# Optimal truncation: proton temperature and density from the plasma dispersion function

## The data and the task

The protons of a model hydrogen discharge are taken to be non-relativistic, collisionless and unmagnetised. They have mass $m$, charge $e$ and a uniform Maxwellian distribution of unknown density $n_p$ and temperature $T$. A weak longitudinal field $E\propto e^{i(kz-\omega t)}$ acts on them at an imaginary frequency $\omega=is$ with $s>0$, so that it grows as $e^{st}$. We use SI units and define the proton susceptibility $\chi$ by writing the induced charge density as $-ik\varepsilon_0\chi E$.

A linear-response calculation at $k$ = 2000 m⁻¹ yields the values below, which were made for this exercise and are rounded as data are. Their errors are independent, each with relative standard deviation $\sigma$ = 0.0002.

| Point $i$ | $s_i$ (s⁻¹) | $\chi_i$ |
|---|---|---|
| 1 | 4.0 × 10⁷ | 3.1983 |
| 2 | 8.0 × 10⁷ | 0.8851 |

The task is to infer $T$ and $n_p$ with the large-argument series of the plasma dispersion function, and to find how the errors of the data and of the truncation pass into them.

## The forward model

Let $f_0(v)$ be the Maxwellian in the velocity along $z$, normalised to $n_p$. The linearised Vlasov equation gives the perturbation $f_1=-(eE/m)f_0'/(s+ikv)$, and the induced charge density is $e\int f_1\,dv$. Since $f_0'=-(mv/k_BT)f_0$ is odd in $v$, it picks out the odd part of $1/(s+ikv)$, which leaves

$$\chi=\frac{e^2}{\varepsilon_0k_BT}\int_{-\infty}^{\infty}\frac{v^2f_0(v)}{s^2+k^2v^2}\,dv .$$

The substitution $w=mv^2/2k_BT$ turns this into

$$\chi=\frac{n_pe^2}{\varepsilon_0ms^2}\,F_{3/2}(x),\qquad x=\frac{ms^2}{2k^2k_BT},\tag{1}$$

where, for $a>0$ and $x>0$,

$$F_a(x)=\frac1{\Gamma(a)}\int_0^\infty\frac{w^{a-1}e^{-w}}{1+w/x}\,dw .\tag{2}$$

The plasma dispersion function is defined for $\operatorname{Im}\zeta>0$ by $Z(\zeta)=\pi^{-1/2}\int_{-\infty}^{\infty}e^{-p^2}(p-\zeta)^{-1}dp$. At $\zeta=i\sqrt x$ it equals $i\sqrt\pi\,e^x\operatorname{erfc}\sqrt x$, and $1+\zeta Z=\pi^{-1/2}\int_{-\infty}^{\infty}p^2e^{-p^2}(p^2+x)^{-1}dp$. Putting $w=p^2$ gives

$$F_{3/2}(x)=2x\,[1+\zeta Z(\zeta)]=2x\left[1-\sqrt{\pi x}\,e^x\operatorname{erfc}\sqrt x\right].\tag{3}$$

The member $a=1$ of the family is $F_1(x)=xe^xE_1(x)$, with the exponential integral $E_1(x)=\int_x^\infty e^{-y}y^{-1}dy$. One derivation for general $a$ therefore covers both functions.

## The series and its remainder

### Sign and bound

Insert the finite geometric sum

$$\frac1{1+w/x}=\sum_{n=0}^{N-1}\left(-\frac wx\right)^n+\frac{(-w/x)^N}{1+w/x}$$

into (2) and integrate term by term. The result is $F_a=S_N+R_N$, with

$$S_N=\sum_{n=0}^{N-1}(-1)^nu_n,\qquad u_n=\frac{\Gamma(n+a)}{\Gamma(a)\,x^n},$$

$$R_N=(-1)^Nu_N\,\theta_N,\qquad\theta_N=\left\langle\frac{x}{x+w}\right\rangle .\tag{4}$$

The angle brackets denote an average over the gamma density $w^{b-1}e^{-w}/\Gamma(b)$ with $b=N+a$, whose mean and variance both equal $b$. For $a=1$ the terms are $(-1)^nn!/x^n$.

Because $x>0$, the averaged quantity lies between 0 and 1, and so does $\theta_N$. **The remainder after $N$ terms has the sign of the first omitted term and is smaller in magnitude.** Hence $S_N$ lies below $F_a$ for even $N$ and above it for odd $N$.

### The least term

The ratio $u_{n+1}/u_n=(n+a)/x$ grows without bound, so the series diverges at every $x$. The terms fall while $n+a<x$. For $x>a$ the least term therefore has the index

$$N_*=\lceil x-a\rceil,\tag{5}$$

where $\lceil\cdot\rceil$ rounds up to an integer. At this index $b=x+\eta$ with $0\le\eta<1$. Stirling's formula, $\Gamma(x+\eta)\simeq\sqrt{2\pi}\,x^{x+\eta-1/2}e^{-x}$ for $x\to\infty$, gives

$$u_{N_*}\simeq\frac{\sqrt{2\pi}}{\Gamma(a)}\,x^{a-1/2}e^{-x}.\tag{6}$$

The least term is thus asymptotic to $\sqrt{2\pi x}\,e^{-x}$ for $xe^xE_1(x)$, and to $2\sqrt2\,x\,e^{-x}$ for the susceptibility function $F_{3/2}$.

### Half of the least term

To locate $\theta_N$, use the identity

$$\frac{x}{x+w}=\frac{x}{x+b}-\frac{x\,(w-b)}{(x+b)^2}+\frac{(w-b)^2}{(x+b)^2}\,\frac{x}{x+w}.$$

The second term averages to zero. The average of the third is positive and less than the variance divided by $(x+b)^2$, so

$$\frac{x}{x+b}<\theta_N<\frac{x}{x+b}+\frac{b}{(x+b)^2}.$$

At $N=N_*$ the lower bound is $\tfrac12-\eta/(4x+2\eta)$, which exceeds $\tfrac12-1/(4x)$. In the upper bound the first term is at most $\tfrac12$, and the second is at most $1/(4x)$ because $(x+b)^2\ge4xb$. Therefore

$$\left|\theta_{N_*}-\tfrac12\right|<\frac1{4x}.\tag{7}$$

**At large $x$ the remainder at the least term is about half of that term.** This leads to the half-term sum

$$H_N=S_N+\tfrac12(-1)^Nu_N .$$

Its error is less than $u_N/2$ for any $N$, and less than $u_N/(4x)$ for $N=N_*$.

For $xe^xE_1(x)$ at $x$ = 9.5, equation (5) gives $N_*=9$. The least term is 5.76 × 10⁻⁴, the estimate (6) is 5.78 × 10⁻⁴, and the remainder is the fraction 0.4997 of the least term.

## Inverting the data

### The solution is unique

From here on $a=3/2$ and $F=F_{3/2}$. Let $x_i$ be the argument at point $i$, so that $x_2=rx_1$ with $r=(s_2/s_1)^2$ = 4. The density cancels from the ratio of the two data:

$$\rho\equiv\frac{s_1^2\chi_1}{s_2^2\chi_2}=\frac{F(x_1)}{F(rx_1)}.\tag{8}$$

The data give $\rho$ = 0.90337.

Substituting $w=x\tau$ in (2) and differentiating gives $xF'=aF-x(1-F)$. The logarithmic slope of $F$ is then

$$g(x)\equiv\frac{d\ln F}{d\ln x}=a+x-\frac{x}{F(x)},\tag{9}$$

and the first three terms of the series show that $g\simeq a/x$ at large $x$.

As a function of $\ln x$, the integral (2) is a convolution of $\exp(a\lambda-e^\lambda)$ with $1/(1+e^{-\lambda})$, where $\lambda=\ln w$. Both functions are log-concave, so by Prékopa's theorem their convolution is log-concave and $g$ does not increase. Being analytic and not constant, $g$ decreases strictly. The logarithm of the right side of (8) has the slope $g(x_1)-g(rx_1)>0$ with respect to $\ln x_1$, so (8) has at most one root.

### Solution with the half-term sum

We replace $F$ by $H_N$ at both points and require the root to reproduce the chosen $N$ through (5). The order $N=8$ is optimal for $17/2<x_1\le19/2$, and in this interval the equation $H_8(x_1)=\rho H_8(rx_1)$ has the root $x_1$ = 9.0948. Equation (1) then gives

$$k_BT=\frac{ms_1^2}{2k^2x_1},\qquad n_p=\frac{\varepsilon_0ms_2^2\chi_2}{e^2H_8(rx_1)},$$

that is, $k_BT$ = 0.2296 eV and $n_p$ = 3.399 × 10¹⁵ m⁻³.

Solving (8) with the closed form (3) gives $x_1$ = 9.0941. This root is the reference for the errors below, and all slopes and terms are evaluated at it.

### A bracket from the sign rule

The inequalities $S_8<F<S_9$ enclose the root without use of (3). At a root $x_+$ of $S_8(x)=\rho S_9(rx)$, the ratio $F(x)/F(rx)$ exceeds $\rho$. At a root $x_-$ of $S_9(x)=\rho S_8(rx)$, it falls short of $\rho$. Since the ratio increases with $x$, it follows that $x_-<x_1<x_+$.

The roots nearest to $x_1$ are $x_-$ = 8.882 and $x_+$ = 9.253. With the data taken at face value, $k_BT$ lies between 0.2257 eV and 0.2351 eV.

## How the errors carry through

### Errors in the data

Let $\epsilon_i$ be a small relative error of $\chi_i$, and write $g_i=g(x_i)$. Since $x_i\propto1/T$, equation (1) gives to first order

$$\epsilon_i=\delta\ln n_p-g_i\,\delta\ln T .$$

Solving the two equations yields

$$\delta\ln T=\frac{\epsilon_2-\epsilon_1}{g_1-g_2},\qquad\delta\ln n_p=\frac{g_1\epsilon_2-g_2\epsilon_1}{g_1-g_2}.\tag{10}$$

An error common to both points changes the density and leaves the temperature unchanged. For independent errors the variances add:

$$\frac{\sigma_T}{T}=\frac{\sqrt2\,\sigma}{g_1-g_2},\qquad\frac{\sigma_n}{n_p}=\frac{\sigma\sqrt{g_1^2+g_2^2}}{g_1-g_2}.\tag{11}$$

Here $g_1$ = 0.123 and $g_2$ = 0.0377, so a difference between the two relative errors is magnified 11.8 times in the temperature. The standard uncertainties are 0.33% for $T$ and 0.030% for $n_p$. By (10) the two errors have the correlation coefficient $(g_1+g_2)/\sqrt{2(g_1^2+g_2^2)}$ = 0.88.

The wavenumber does not enter (8). An error in $k$ therefore gives $\delta\ln T=-2\,\delta\ln k$ and leaves $n_p$ unchanged.

### Errors from truncation

Using $S_N=F-R_N$ in place of $F$ lowers the logarithm of the model by $R_N/F$, to first order in the remainder. This acts on the fit as a data error $\epsilon_i=R_N(x_i)/F(x_i)$, so (10) gives

$$\delta\ln T=-\frac1{g_1-g_2}\left[\frac{R_N(x_1)}{F(x_1)}-\frac{R_N(x_2)}{F(x_2)}\right].\tag{12}$$

For $N\ge1$, equation (4) shows that $|R_N|$ falls with $x$, while (2) shows that $F$ rises. The first term in the bracket therefore sets the sign: the first-order shift (12) is negative for even $N$ and positive for odd $N$. For $N=8$, it is −2.0%.

The table gives the solutions of $S_N(x)=\rho S_N(rx)$ without linearisation, taking the root nearest to $x_1$ in each case.

| $N$ | $u_N(x_1)$ | $\theta_N(x_1)$ | Inferred $k_BT$ (eV) | Deviation from reference (%) |
|---|---|---|---|---|
| 2 | 0.0453 | 0.737 | 0.1737 | -24.3 |
| 4 | 0.00864 | 0.638 | 0.2161 | -5.9 |
| 7 | 0.00308 | 0.531 | 0.2357 | 2.6 |
| 8 | 0.00288 | 0.502 | 0.2257 | -1.7 |
| 9 | 0.00301 | 0.477 | 0.2351 | 2.4 |
| 14 | 0.0143 | 0.379 | 0.2201 | -4.1 |
| 20 | 0.835 | 0.304 | 0.1955 | -14.9 |

Among these orders the deviation is smallest at $N_*=8$, where it is still 5.1 times the standard uncertainty from the data. Twenty terms give a worse temperature than four.

For the half-term sum, replace $R_8$ in (12) by $F-H_8$. The bound (7) applies at point 1 and the general bound $u_8/2$ at point 2, so to first order

$$|\delta\ln T|<\frac1{g_1-g_2}\left[\frac{u_8(x_1)}{4x_1F(x_1)}+\frac{u_8(x_2)}{2F(x_2)}\right].$$

This bound is 0.11%, which is below the uncertainty from the data. The half-term temperature differs from the reference by 0.0086%, within the bound.

### Balancing the two errors

At large $x_1$ and fixed $r$, the slope difference is $g_1-g_2\simeq a(1-1/r)/x_1$. By (11), the temperature error from the data then grows in proportion to $x_1$. By (6) and (7), the remainder of the optimally truncated sum $S_{N_*}$ has the magnitude $\sqrt2\,x_1e^{-x_1}$ at leading order, so the shift (12) falls as $x_1^2e^{-x_1}$.

Both errors carry the factor $1/(g_1-g_2)$, and $F\to1$. At leading order they are therefore equal when

$$x_1e^{-x_1}=\sigma .$$

The root above 1 is 10.9, which for the inferred temperature corresponds to $s_1$ = 4.38 × 10⁷ s⁻¹. Point 1 lies below this value, on the side where the truncation error of $S_{N_*}$ exceeds the error from the data.

The balance of the two errors is shown in the figure, which plots the uncertainty (11), the magnitude of the shift (12) for $S_{N_*}$ and the first-order bound for the half-term sum against $x_1$, with $r$ = 4, $\sigma$ = 0.0002 and $N_*$ chosen by (5) at each $x_1$. The error from the data rises slowly while the truncation error falls almost exponentially, and the two cross close to the leading-order estimate 10.9. At the present $x_1$ = 9.09, the plain sum lies above the uncertainty from the data, but the half-term bound is already below it.

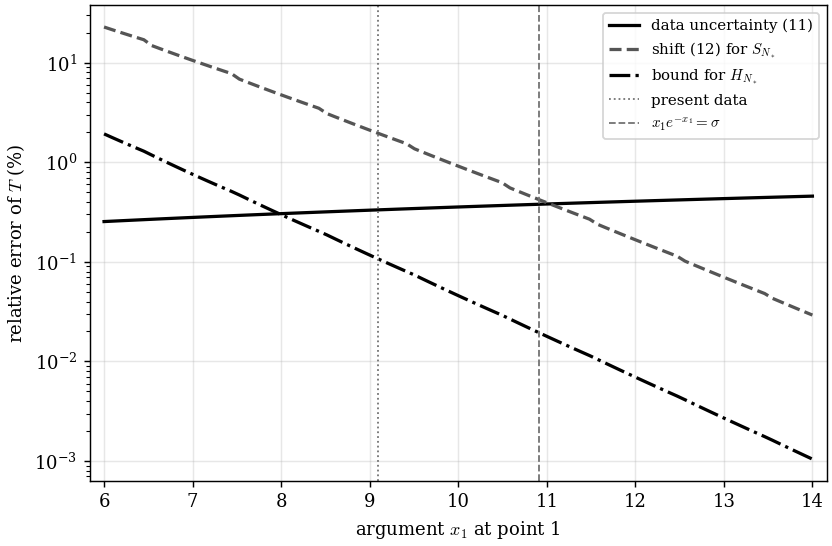

## Result

For collisionless, unmagnetised Maxwellian protons in linear response at real $s>0$, the half-term inversion of the two data gives $k_BT$ = (0.2296 ± 0.0008) eV. The density is $n_p$ = 3.399 × 10¹⁵ m⁻³, with a relative standard uncertainty of 0.030%. To first order, replacing $F$ by the half-term sum $H_8$ shifts the temperature by less than 0.32 times its standard uncertainty.